**Lecturer:** Diffusion Monte Carlo (DMC) with $M$ walkers has a systematic bias from its finite population. I will derive how the $M$ needed for a given bias depends on the electron number $N$. I use hartree atomic units, and time means imaginary time. The premises are:

1. Between branching events walkers drift and diffuse with invariant density $\Psi_T^2$. Time is continuous, so there is no time-step error.
2. Let $x=E_L-\langle E_L\rangle_{\Psi_T^2}$. Along a trajectory $x$ is a stationary Gaussian Markov process with variance $s^2=N\sigma_1^2$ and correlation $e^{-t/T_c}$, where $\sigma_1$ and $T_c$ do not depend on $N$. Its generator is
$$L=-\frac{x}{T_c}\,\partial_x+\frac{s^2}{T_c}\,\partial_x^2 .$$
3. The population is fixed at $M$. For each pair with $x_i<x_j$, walker $j$ is overwritten by a copy of walker $i$ at rate $(x_j-x_i)/M$.

**Student:** Premise 2 looks invented. Does any Hamiltonian obey it?

**Lecturer:** Take $N$ oscillators with potential $\tfrac12\omega^2r^2+gr$ each, and $\Psi_T=\exp(-\tfrac12\omega\sum r^2)$. Then $x=g\sum r$, and the drift-diffusion $dr=-\omega r\,dt+dW$ gives premise 2 with $T_c=1/\omega$ and $\sigma_1^2=g^2/(2\omega)$. For the electron gas, premise 2 is a model.

### The ground state

**Student:** How do you get $\phi_0/\Psi_T$ without solving the many-body problem?

**Lecturer:** Write $\phi_0=\Psi_T h$. Dividing $\hat H\phi_0=E_0\phi_0$ by $\Psi_T$ gives
$$-\tfrac12\nabla^2h-\nabla\ln\Psi_T\cdot\nabla h+E_Lh=E_0h .$$
The first two terms are minus the drift-diffusion generator, which is $-L$ on functions of $x$. Try $h=e^{-T_cx}$. Since $h'=-T_ch$ and $h''=T_c^2h$,
$$Lh=(x+s^2T_c)\,h,\qquad (L-x)h=s^2T_c\,h .$$
So $h$ solves the equation, with
$$\ln\frac{\phi_0}{\Psi_T}=-T_c\,x+\text{const},\qquad \varepsilon_0\equiv E_0-\langle E_L\rangle_{\Psi_T^2}=-s^2T_c .$$
Because $h>0$, $\phi_0$ has the nodes of $\Psi_T$ and is the lowest state with those nodes. For fermions $E_0$ is therefore the fixed-node energy.

### Descendants

**Student:** What has this ratio to do with correlated walkers?

**Lecturer:** It counts descendants. Let $u(x,t)$ be the mean of $\exp(-\int_0^t x\,dt')$ over trajectories starting at $x$. By the Feynman–Kac formula, $\partial_tu=(L-x)u$ with $u(x,0)=1$. The solution is
$$u=\exp\!\Big[-T_c(1-e^{-t/T_c})\,x+s^2T_c\!\int_0^t(1-e^{-t'/T_c})^2dt'\Big].$$
The integral does not depend on the starting point. For $t\gg T_c$ two walkers thus have expected descendant numbers in the ratio $h_i/h_j$, once $M$ is large enough for the population's reference energy to be steady. Walker $i$ has the expected share $p_i=h_i/\sum_jh_j$ of the future population. I define the effective number of independent walkers as
$$M_{\rm eff}=\frac1{\sum_ip_i^2}=\frac{(\sum_ih_i)^2}{\sum_ih_i^2}.$$
It equals $M$ for equal shares, and 1 if one walker fathers everybody.

**Student:** And its size? DMC walkers are not distributed as $\Psi_T^2$.

**Lecturer:** No. For large $M$, branching changes their density $f$ at the rate $-(x-\bar x)f$, where $\bar x$ is the population mean. The stationary density is proportional to $\Psi_T^2h$ in configuration space. In $x$ this is a Gaussian times $e^{-T_cx}$, hence a Gaussian of unchanged variance $s^2$ and mean $-s^2T_c=\varepsilon_0$.

Write $x=\varepsilon_0+sy$ with $y$ standard normal, and $a=s^2T_c^2$. From $\langle e^{-ky}\rangle=e^{k^2/2}$,
$$\frac{\langle h^2\rangle}{\langle h\rangle^2}=\frac{e^{2a}}{e^{a}}=e^{a}=e^{N\sigma_1^2T_c^2}.$$
The shift of the mean cancels in this ratio, so $\Psi_T^2$ would give the same value. For $M\to\infty$ at fixed $N$, the independent fraction $M_{\rm eff}/M$ tends to $e^{-a}$.

### From lost independence to bias

**Student:** Fewer independent walkers means more noise. Why a bias?

**Lecturer:** Follow $H=\frac1M\sum_ih_i$. Diffusion changes it at the mean rate $\frac1M\sum_i(x_i+s^2T_c)h_i$. Branching changes $\sum_i h_i$ at the mean rate
$$\frac1M\sum_{i<j}(x_j-x_i)(h_i-h_j)=\bar x\sum_ih_i-\sum_ix_ih_i .$$
The terms $x_ih_i$ cancel in the sum of the two, so the mean rate of change of $H$ is $(\bar x-\varepsilon_0)H$.

Now take the logarithm. Itô's formula subtracts half the squared noise of $H$, divided by $H^2$. Each $x_i$ has squared noise $2s^2/T_c$ per unit time, so this term is
$$\frac{1}{2H^2}\,\frac{1}{M^2}\sum_i\frac{2s^2}{T_c}\,T_c^2h_i^2=\frac{s^2T_c}{M_{\rm eff}} .$$
A branching event multiplies $H$ by $1+\eta$ with $\eta=(h_i-h_j)/(MH)>0$, and $\ln H$ gains $\ln(1+\eta)$ rather than $\eta$. In a stationary state with finite $\langle\ln H\rangle$ the mean change of $\ln H$ vanishes:
$$\langle\bar x\rangle-\varepsilon_0=s^2T_c\Big\langle\frac1{M_{\rm eff}}\Big\rangle+B,\qquad B=\Big\langle\sum_{x_i<x_j}\frac{x_j-x_i}{M}\,[\eta-\ln(1+\eta)]\Big\rangle\ge0 .$$
The left side is the bias of the average local energy. It is positive.

**Student:** You can't just leave $B$ there. It might dominate.

**Lecturer:** Then let us compute it. The additional premise is that for $M\to\infty$ at fixed $N$ the walkers become independent draws from $f$, with sample averages converging to their means. Then $\eta-\ln(1+\eta)\to\eta^2/2$. The sum over pairs becomes
$$B\to\frac1{4M}\,\frac{\langle|x_i-x_j|(h_i-h_j)^2\rangle}{\langle h\rangle^2}.$$
Set $v=(y_i-y_j)/\sqrt2$ and $w=(y_i+y_j)/\sqrt2$, which are independent standard normals. Then
$$\frac{(h_i-h_j)^2}{\langle h\rangle^2}=e^{-a}\,e^{-\sqrt{2a}\,w}\;4\sinh^2\!\big(\sqrt{a/2}\,v\big).$$
The average over $w$ gives $e^{a}$, which cancels $e^{-a}$. With $|x_i-x_j|=\sqrt2\,s|v|$ and $2\sinh^2z=\cosh2z-1$,
$$B\to\frac{s}{\sqrt2\,M}\,\big\langle|v|(\cosh bv-1)\big\rangle,\qquad b=\sqrt{2a}.$$
Completing the square gives $\langle|v|\cosh bv\rangle=e^{b^2/2}\langle|v+b|\rangle=\sqrt{2/\pi}+b\,e^{b^2/2}\,\mathrm{erf}(b/\sqrt2)$, and $\langle|v|\rangle=\sqrt{2/\pi}$. With $\sqrt a=sT_c$,
$$B\to\frac{s^2T_c}{M}\,e^{a}\,\mathrm{erf}\sqrt a .$$
Since $\mathrm{erf}\sqrt a<1$, $B$ stays below the first term, $s^2T_ce^a/M$. Add the two and divide by $N$. The bias per electron is, to leading order in $1/M$,
$$\delta=\frac{\sigma_1^2T_c}{M}\,e^{N/N^*}\Big[1+\mathrm{erf}\sqrt{N/N^*}\Big],\qquad N^*=\frac1{(\sigma_1T_c)^2}.$$

**Student:** So for fixed $\delta$, the population is
$$M_\delta=\frac{\sigma_1^2T_c}{\delta}\,e^{N/N^*}\Big[1+\mathrm{erf}\sqrt{N/N^*}\Big].$$
But you took $M\to\infty$ at fixed $N$. May I now send $N\to\infty$?

**Lecturer:** Not at fixed $\delta$ with this derivation. Choose a finite range of $N$, then a $\delta$ small enough that $M_\delta$ lies in the large-$M$ regime throughout. Within that range the bracket stays between 1 and 2, while each further $N^*$ electrons multiply the exponential by $e$. If a walker costs at least a fixed amount per unit of imaginary time, the cost carries the same exponential.

There is a check on "large enough". For independent draws $\langle h^4\rangle/\langle h^2\rangle^2=e^{8a}/e^{4a}$, so the sample mean of $h^2$ has relative variance $(e^{4a}-1)/M$. This has to be small.

### Electron gas at two densities

**Student:** Compare $r_s$ = 1 with $r_s$ = 20. Which is harder?

**Lecturer:** We need $\sigma_1$ and $T_c$, and I assume both. The density is $n=3/(4\pi r_s^3)$, so the plasma frequency is $\omega_p=\sqrt{4\pi n}=\sqrt{3/r_s^3}$. Assume $T_c=1/\omega_p$, and $\sigma_1=\gamma/r_s$ with an assumed $\gamma$ = 0.05 at both densities. Then
$$N^*=\frac{3}{\gamma^2r_s}.$$
For a target bias of 0.003 meV per electron the formulas give:

| $r_s$ | $N^*$ | $M_\delta$ at $N$ = 30 | $M_\delta$ at $N$ = 90 |
|---|---|---|---|
| 1 | 1200 | 1.58 × 10⁴ | 1.84 × 10⁴ |
| 20 | 60.0 | 8120 | 2.51 × 10⁴ |

**Student:** At the smaller $N$ the dilute gas needs fewer walkers!

**Lecturer:** Its prefactor $\sigma_1^2T_c$ is smaller in this model. Its exponential is steeper, though, and at the larger $N$ the order has reversed. Between the two sizes the population grows by a factor of 1.16 at $r_s$ = 1 and 3.10 at $r_s$ = 20.

The reversal between the two sizes appears as a crossing when $M_\delta$ is plotted against $N$ on a logarithmic scale, here for both densities at a fixed bias of 0.003 meV per electron and $\gamma$ = 0.05. The curve for $r_s$ = 20 starts lower but rises more steeply, and it overtakes the one for $r_s$ = 1 between the two sizes in the table.

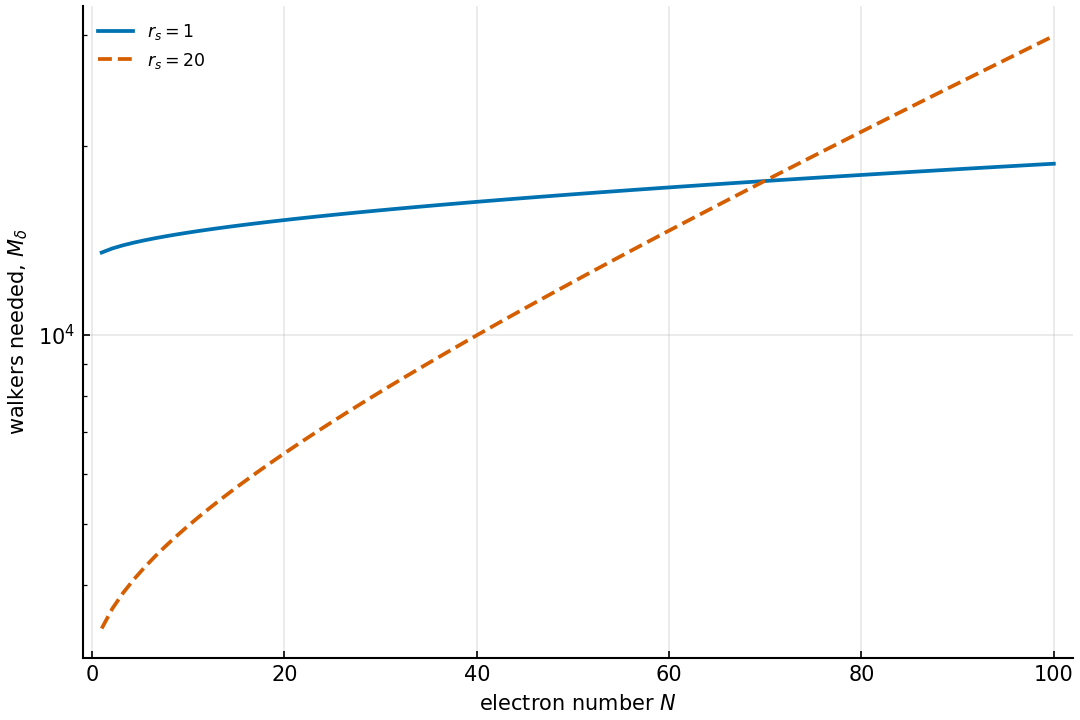

**Student:** And your large-$M$ check?

**Lecturer:** In the entry with the largest $a$, $r_s$ = 20 and $N$ = 90, the relative variance is 0.016. With these assumed parameters, the model's dilute gas reaches the exponential regime at a smaller electron number, by the factor 20.0 in $N^*$.